# Appendix: Switching-current distribution in a linear current ramp

## A.1 The free layer and its barrier

The free layer of a magnetic tunnel junction is modelled as a single magnetic moment of fixed size. Its direction is the unit vector $\mathbf m$, with polar angle $\theta$ and azimuth $\phi$ about the easy axis $\hat{\mathbf z}$. The anisotropy is uniaxial, with energy $E_b\sin^2\theta$ and field $\mathbf H=H_K\cos\theta\,\hat{\mathbf z}$. Here $E_b=\mu_0M_sH_KV/2$ for saturation magnetisation $M_s$ and volume $V$. No external field acts, and the temperature $T$ is constant. The thermal stability factor is $\Delta=E_b/k_BT$.

A current $I$ exerts a damping-like spin-transfer torque polarised along the easy axis. Its strength, expressed as a field, is $a=\kappa I$ with $\kappa>0$, and positive current drives $\mathbf m$ away from $+\hat{\mathbf z}$. The quantities $\Delta$, $H_K$ and $\kappa$ are taken to be independent of current and angle. Without thermal noise, the motion obeys the Landau–Lifshitz–Gilbert equation with the Slonczewski torque,

$$
\dot{\mathbf m}=-\gamma_0\,\mathbf m\times\mathbf H+\alpha\,\mathbf m\times\dot{\mathbf m}+\gamma_0a\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}), \tag{A1}
$$

where $\alpha$ is the Gilbert damping and $\gamma_0$ is $\mu_0$ times the magnitude of the gyromagnetic ratio.

In spherical coordinates $\dot{\mathbf m}=\dot\theta\,\mathbf e_\theta+\dot\phi\sin\theta\,\mathbf e_\phi$, $\mathbf m\times\hat{\mathbf z}=-\sin\theta\,\mathbf e_\phi$ and $\mathbf m\times(\mathbf m\times\hat{\mathbf z})=\sin\theta\,\mathbf e_\theta$. The two components of Eq. (A1) are therefore

$$
\dot\theta=-\alpha\dot\phi\sin\theta+\gamma_0a\sin\theta,\qquad
\dot\phi\sin\theta=\gamma_0H_K\sin\theta\cos\theta+\alpha\dot\theta .
$$

Inserting the second into the first gives a closed equation for the polar angle,

$$
\tau_D\,\dot\theta=\sin\theta\,(i-\cos\theta),\qquad
\tau_D=\frac{1+\alpha^2}{\alpha\gamma_0H_K},\qquad i=\frac{I}{I_{c0}}, \tag{A2}
$$

with $I_{c0}=\alpha H_K/\kappa$. For small $\theta$, Eq. (A2) becomes $\tau_D\dot\theta=-(1-i)\theta$. A small tilt thus decays with time constant $\tau_D/(1-i)$ for $i<1$ and grows for $i>1$, which identifies $I_{c0}$ as the critical current in the absence of noise.

Thermal agitation is modelled as isotropic diffusion of $\mathbf m$ on the unit sphere, with a coefficient $D$ that does not depend on current. For an axially symmetric probability density $\rho(\theta)$ per unit solid angle, the polar flux is $J=\dot\theta\rho-D\,\partial_\theta\rho$, with $\dot\theta$ from Eq. (A2). At zero current the Boltzmann density $\rho\propto\exp(-\Delta\sin^2\theta)$ must carry no flux, which fixes $D=1/(2\Delta\tau_D)$. The flux at any current can then be written

$$
J=-D\left(\partial_\theta\rho+\rho\,\partial_\theta u\right),\qquad
u(\theta)=\Delta\left(\sin^2\theta+2i\cos\theta\right), \tag{A3}
$$

because $\partial_\theta u=2\Delta\sin\theta\,(\cos\theta-i)$. The flux vanishes for $\rho\propto e^{-u}$, so $u$ is the effective energy in units of $k_BT$.

For $0\le i<1$, the function $u$ has minima at $\theta=0$ and $\theta=\pi$, separated by a maximum at $\cos\theta^*=i$. The barrier seen from $\theta=0$ is

$$
u(\theta^*)-u(0)=\Delta\,(1-i^2+2i^2-2i)=\Delta(1-i)^2 . \tag{A4}
$$

## A.2 Premises of the switching statistics

The statistics of switching are derived from four further premises.

1. **Activated escape.** At constant reduced current $i$, the moment leaves the well at $\theta=0$ at the Arrhenius rate belonging to the barrier (A4), with an attempt time $t_0$ that is taken to be constant:

$$
r(i)=\frac{1}{t_0}\exp\left[-\Delta(1-i)^2\right]. \tag{A5}
$$

2. **No memory.** A junction that is unswitched at time $t$ switches during the next interval $dt$ with probability $r(i(t))\,dt$, to first order in $dt$, whatever its earlier history.

3. **No return.** A junction that has switched stays switched for the rest of the trial.

4. **Linear ramp from zero.** Each trial starts at $t=0$ in the well at $\theta=0$. The current is $i=vt$ for $0\le i\le1$, with constant $v=di/dt>0$.

Premise 2 lets the rate follow the instantaneous current, and it is adopted for ramps that are slow compared with the relaxation inside the well. To express this condition, note that Eq. (A5) gives $d\ln r/di=2\Delta(1-i)$. The time scale on which the rate changes is then

$$
t_e(i)=\left(\frac{d\ln r}{dt}\right)^{-1}=\frac{1}{2\Delta v(1-i)} . \tag{A6}
$$

The ratio of the relaxation time $\tau_D/(1-i)$ to $t_e$ is $2\Delta v\tau_D$, independent of $i$. The slow-ramp condition is therefore $2\Delta v\tau_D\ll1$.

## A.3 The unswitched probability

Let $P$ be the probability that the junction has not yet switched. By premise 3, it is unswitched at $t+dt$ if it was unswitched at $t$ and did not escape in between. By premise 2, the probability of this is $P(t+dt)=P(t)\,[1-r\,dt]$. Letting $dt\to0$ gives

$$
\frac{dP}{dt}=-r(i(t))\,P . \tag{A7}
$$

Premise 4 supplies the initial value $P=1$ and allows time to be replaced by current through $dt=di/v$. Dividing Eq. (A7) by $P$ and integrating, we obtain

$$
P(i)=e^{-\Lambda(i)},\qquad
\Lambda(i)=\frac1v\int_0^i r(x)\,dx=\frac{1}{vt_0}\int_0^i e^{-\Delta(1-x)^2}\,dx . \tag{A8}
$$

The integrated rate $\Lambda(i)$ involves the currents between zero and $i$. A statement about $P(i)$ therefore needs the premises on that interval and no further.

To evaluate the integral, substitute $s=\sqrt\Delta\,(1-x)$, so that $dx=-ds/\sqrt\Delta$. The lower limit $x=0$ becomes $s=\sqrt\Delta$, and the upper limit $x=i$ becomes

$$
y=\sqrt\Delta\,(1-i).
$$

By Eq. (A4), $y^2$ is the remaining barrier in units of $k_BT$. The minus sign in $dx$ reverses the limits:

$$
\Lambda(i)=\frac{1}{vt_0\sqrt\Delta}\int_y^{\sqrt\Delta}e^{-s^2}\,ds .
$$

The complementary error function is defined by $\operatorname{erfc}y=(2/\sqrt\pi)\int_y^\infty e^{-s^2}ds$. Writing the finite integral as the difference of two integrals that run to infinity gives

$$
\Lambda(i)=A\left[\operatorname{erfc}y-\operatorname{erfc}\sqrt\Delta\right],\qquad
A=\frac{\sqrt\pi}{2vt_0\sqrt\Delta}. \tag{A9}
$$

The unswitched probability for $0\le i<1$ is thus

$$
\boxed{P(i)=\exp\left\{-\frac{\sqrt\pi}{2vt_0\sqrt\Delta}\left[\operatorname{erfc}\left(\sqrt\Delta\,(1-i)\right)-\operatorname{erfc}\sqrt\Delta\right]\right\}} \tag{A10}
$$

It equals one at $i=0$ and decreases monotonically. As a function of reduced current it has two parameters, $\Delta$ and $vt_0$. Since $\Lambda\propto1/v$, halving the ramp rate squares the unswitched probability at a given current.

## A.4 The high-barrier form

The size of the second term in Eq. (A10) follows from a bound on the error function. For $y>0$, write $e^{-s^2}=-(2s)^{-1}\,d(e^{-s^2})/ds$ and integrate by parts:

$$
\int_y^\infty e^{-s^2}ds=\frac{e^{-y^2}}{2y}-\int_y^\infty\frac{e^{-s^2}}{2s^2}\,ds .
$$

The last integral is positive, so the left side is smaller than $e^{-y^2}/2y$. Because $s\ge y$, the last integral is also smaller than $1/(2y^2)$ times the left side. Together these statements give

$$
\operatorname{erfc}y=\frac{e^{-y^2}}{\sqrt\pi\,y}\,[1-\eta(y)],\qquad 0<\eta(y)<\frac{1}{2y^2}. \tag{A11}
$$

Applied at $y=\sqrt\Delta$, Eq. (A11) bounds the contribution of the starting point of the ramp:

$$
\varepsilon\equiv A\operatorname{erfc}\sqrt\Delta<\frac{e^{-\Delta}}{2\Delta vt_0}. \tag{A12}
$$

Equation (A10) can now be written as $P=e^{\varepsilon}P_\infty$, where

$$
P_\infty(i)=\exp\left\{-\frac{\sqrt\pi}{2vt_0\sqrt\Delta}\operatorname{erfc}\left[\sqrt\Delta\,(1-i)\right]\right\}. \tag{A13}
$$

The relative error made in replacing $P$ by $P_\infty$ is $1-e^{-\varepsilon}$, which is smaller than $\varepsilon$ at every current. The shorter form (A13) therefore holds when $2\Delta vt_0\gg e^{-\Delta}$. For a small switched probability $1-P$, the replacement requires in addition that $\varepsilon\ll\Lambda(i)$, since it changes $\Lambda$ into $\Lambda+\varepsilon$.

Inserting Eq. (A11) into the first term of Eq. (A9), and using Eqs. (A5) and (A6), gives

$$
\Lambda(i)=r(i)\,t_e(i)\,[1-\eta(y)]-\varepsilon . \tag{A14}
$$

For a rectangular pulse of height $i$ and length $t_p$, Eq. (A7) integrates to $P=\exp[-r(i)t_p]$. A ramp stopped at $i$ thus switches the junction with the same probability as a rectangular pulse of that height and of length $t_{\rm eq}=\Lambda(i)/r(i)$. By Eq. (A14), $t_{\rm eq}$ is shorter than $t_e$, and it approaches $t_e$ when $y^2\gg1$ and $\varepsilon\ll\Lambda$.

## A.5 The distribution and its peak

The probability that switching occurs between $i$ and $i+di$ is $P(i)-P(i+di)$. The density of switching currents is therefore

$$
p(i)=-\frac{dP}{di}=\frac{r(i)}{v}\,P(i)=\frac{1}{vt_0}\exp\left[-\Delta(1-i)^2-\Lambda(i)\right]. \tag{A15}
$$

Its integral from $0$ to $1$ is $1-P(1)$, where $P(1)=\exp(-A\operatorname{erf}\sqrt\Delta)$ and $\operatorname{erf}=1-\operatorname{erfc}$. The remainder $P(1)$ is the fraction of trials still unswitched when the barrier vanishes. Means and variances below refer to the trials that switch before this point.

The logarithmic derivative of Eq. (A15) is

$$
\frac{d\ln p}{di}=2\Delta(1-i)-\frac{r(i)}{v}. \tag{A16}
$$

On $0\le i\le1$ the first term decreases and $r$ increases, so the right side decreases strictly. It is negative at $i=1$, and it is positive at $i=0$ provided that $2\Delta vt_0>e^{-\Delta}$. Under this condition, assumed from here on, the density has a single maximum at an interior current $i_p$.

Setting Eq. (A16) to zero gives $r(i_p)\,t_e(i_p)=1$: the peak lies where the lifetime $1/r$ equals the time scale on which the rate changes. In terms of $y_p=\sqrt\Delta\,(1-i_p)$, this condition reads

$$
e^{-y_p^2}=2vt_0\sqrt\Delta\;y_p . \tag{A17}
$$

Squaring and rearranging gives $2y_p^2\,e^{2y_p^2}=1/(2\Delta v^2t_0^2)$. The principal branch of the Lambert function, defined for positive argument by $W(\xi)\,e^{W(\xi)}=\xi$, solves this equation:

$$
y_p^2=\frac12\,W\!\left(\frac{1}{2\Delta v^2t_0^2}\right),\qquad
i_p=1-\frac{y_p}{\sqrt\Delta}. \tag{A18}
$$

The dependence on ramp rate follows from the logarithm of Eq. (A17). Differentiating it at fixed $\Delta$ and $t_0$ gives $-(2y_p+1/y_p)\,dy_p=d\ln v$. With $di_p=-dy_p/\sqrt\Delta$, we find

$$
\frac{di_p}{d\ln v}=\frac{y_p}{\sqrt\Delta\,(2y_p^2+1)}>0 . \tag{A19}
$$

A faster ramp thus moves the peak to a higher current and a lower remaining barrier.

Equation (A15) can also be inverted. The density per unit current is $p_I=p/I_{c0}$ and the ramp rate in units of current is $\dot I=vI_{c0}$, so that $r=\dot I\,p_I/P$. Comparison with Eq. (A5) gives

$$
\left[-\ln\frac{t_0\,\dot I\,p_I(I)}{P(I)}\right]^{1/2}=\sqrt\Delta\left(1-\frac{I}{I_{c0}}\right). \tag{A20}
$$

For a given $t_0$, the left side is a straight line in $I$. Its value at $I=0$ is $\sqrt\Delta$, and it extrapolates to zero at $I_{c0}$.

## A.6 Width and limiting shape

Let $w$ be the current swept during the time $t_e$ at the peak, and measure the distance from the peak in this unit:

$$
w=v\,t_e(i_p)=\frac{1}{2\sqrt\Delta\,y_p},\qquad z=\frac{i-i_p}{w}. \tag{A21}
$$

Then $y=y_p-z/(2y_p)$ and $y^2=y_p^2-z+z^2/(4y_p^2)$. The peak condition says that $w\,r(i_p)/v=1$, so Eq. (A8) becomes, without approximation,

$$
\Lambda=\int_{z_0}^{z}\exp\left(\zeta-\frac{\zeta^2}{4y_p^2}\right)d\zeta,\qquad
z_0=-2y_p\left(\sqrt\Delta-y_p\right). \tag{A22}
$$

Now let $\Delta\to\infty$ at fixed $i_p$ between $0$ and $1$, with $vt_0$ adjusted according to Eq. (A17). In this limit $y_p\to\infty$ and $z_0\to-\infty$. The integrand tends to $e^\zeta$ and is bounded by it, so the dominated convergence theorem gives $\Lambda\to e^z$. The limiting law is the Gumbel distribution for minima,

$$
P\to\exp(-e^z),\qquad w\,p\to\exp(z-e^z). \tag{A23}
$$

Its moments follow from the substitution $\xi=e^z$, which turns the density into $e^{-\xi}$ on $\xi>0$. For $\lambda>-1$,

$$
\langle e^{\lambda z}\rangle=\int_0^\infty\xi^\lambda e^{-\xi}\,d\xi=\Gamma(1+\lambda).
$$

The expansion $\ln\Gamma(1+\lambda)=-\gamma_E\lambda+\pi^2\lambda^2/12+\dots$, with Euler's constant $\gamma_E$, generates the cumulants. The mean of $z$ is therefore $-\gamma_E$ and its variance is $\pi^2/6$. Converted to reduced current, the mean and standard deviation of the limiting law are

$$
\bar i_G=i_p-\gamma_Ew,\qquad
\sigma_G=\frac{\pi w}{\sqrt6}=\frac{\pi}{2\sqrt6\,\Delta\,(1-i_p)}. \tag{A24}
$$

At finite $\Delta$, the mean $\bar i$ and the standard deviation $\sigma$ are obtained by integrating with the density (A15).

## A.7 Error levels and stepped ramps

Suppose that the ramp is stopped at $i$ and the state at that instant is taken as the outcome. If switching is intended, the write-error probability is $P(i)$. If switching is unwanted, the disturb probability is $1-P(i)$. Solving Eq. (A10) for the current $i_S$ at which the unswitched probability has a prescribed value $S$ gives

$$
i_S=1-\frac{1}{\sqrt\Delta}\operatorname{erfc}^{-1}\left(\operatorname{erfc}\sqrt\Delta-\frac{\ln S}{A}\right). \tag{A25}
$$

Since $P$ decreases strictly, this solution exists and is unique for $P(1)<S\le1$. The median belongs to $S=1/2$. For a tolerated probability $q$, the disturb limit is $i_R=i_{1-q}$ and the write threshold is $i_W=i_q$.

The output of an arbitrary waveform generator is modelled as a staircase. It holds the reduced current at $k\delta$ for a time $t_s$, with $k=0,1,2,\dots$ and step height $\delta=vt_s$. We keep premises 1 to 3 and use this waveform in premise 4. Integrating Eq. (A7) over $n$ holds, with $n\delta\le1$, gives

$$
P_n=e^{-\Lambda_n},\qquad \Lambda_n=t_s\sum_{k=0}^{n-1}r(k\delta). \tag{A26}
$$

Because $r$ increases with current, each term $t_s\,r(k\delta)$ is at most the integral of $r/v$ over the following step, from $k\delta$ to $(k+1)\delta$. For $k\ge1$ it is at least the integral over the preceding step. Summing both inequalities, and dropping the positive term $k=0$ in the lower bound, gives $\Lambda((n-1)\delta)\le\Lambda_n\le\Lambda(n\delta)$. Hence

$$
P(n\delta)\le P_n\le P\big((n-1)\delta\big). \tag{A27}
$$

At the end of each hold, the staircase result is displaced from that of the linear ramp by at most one current step.

## A.8 Numerical illustration

An arbitrary waveform generator raises the current from zero to $I_{c0}$ in 10 µs, so that $v$ = 1.00 × 10⁵ s⁻¹. The junction is a model system with the assumed parameters $\Delta$ = 60, $t_0$ = 1 ns, $\tau_D$ = 1 ns and $I_{c0}$ = 50 µA. All values below are results of this model.

The ramp parameter is $vt_0$ = 1.00 × 10⁻⁴, and Eq. (A9) gives $A$ = 1140. The slow-ramp ratio is $2\Delta v\tau_D$ = 0.012, small compared with one as premise 2 requires. The starting-point term is $\varepsilon$ = 7.2 × 10⁻²⁵, which bounds the relative difference between Eqs. (A10) and (A13).

Equation (A18) places the peak at $i_p$ = 0.694, or 34.7 µA, where the remaining barrier is 5.61 $k_BT$. The current scale of Eq. (A21) is $w$ = 0.0273, and the ramp crosses it in $t_e(i_p)$ = 273 ns. By Eq. (A19), the peak moves by 1.25 µA per unit change of $\ln v$.

Quadrature with the density (A15) gives a mean switching current of 34.2 µA and a standard deviation of 1.52 µA. The limiting formulas (A24) give 33.9 µA and 1.75 µA, so they overestimate the width for these parameters. Equation (A25) gives the following levels.

| Level | $i$ | $I$ (µA) | Remaining barrier ($k_BT$) |
|---|---|---|---|
| Disturb limit, $1-P$ = 1 × 10⁻⁶ | 0.440 | 22.0 | 18.8 |
| Lower decile | 0.643 | 32.2 | 7.65 |
| Median | 0.687 | 34.3 | 5.88 |
| Upper decile | 0.718 | 35.9 | 4.77 |
| Write threshold, $P$ = 1 × 10⁻⁶ | 0.771 | 38.5 | 3.15 |

The mean lies below the median, and the median lies below the peak. The two error levels are also placed asymmetrically: the disturb limit is 12.3 µA below the median, whereas the write threshold is the smaller distance of 4.19 µA above it. A ramp stopped at the disturb limit has lasted 4.40 µs, and it disturbs the junction with the same probability as a rectangular pulse of the same final height and of length $t_{\rm eq}$ = 145 ns.

The full density (A15) is compared with its Gumbel limit (A23) in the figure, both per unit current and on a logarithmic scale, for $\Delta$ = 60, $vt_0$ = 1.00 × 10⁻⁴ and $I_{c0}$ = 50 µA. Both peak at 34.7 µA and fall much more slowly towards low currents than towards high ones, which accounts for the asymmetric placement of the error levels. The limiting law is close to the full density near the peak but not in the tails: it is too low at the write threshold, and too high by a factor of 48 at the disturb limit.

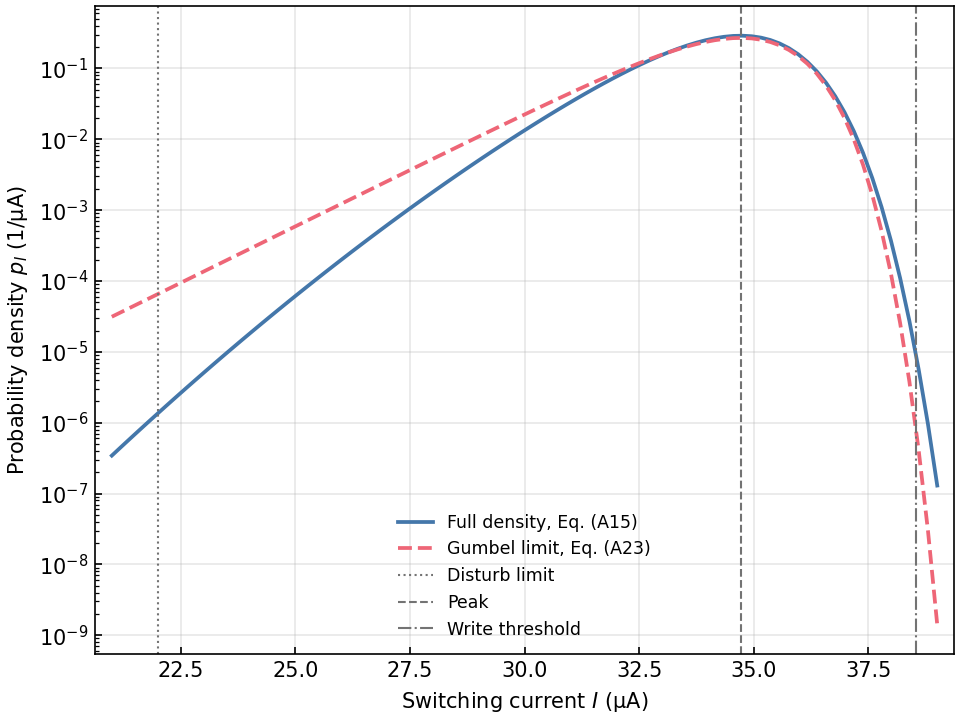

If the generator builds the ramp from 200 equal steps, each lasts 50 ns and raises the current by 0.250 µA. After $n$ = 140 holds, Eq. (A26) gives an unswitched probability of 0.349. In agreement with Eq. (A27), this lies between the linear-ramp values $P(n\delta)$ = 0.313 and $P((n-1)\delta)$ = 0.385.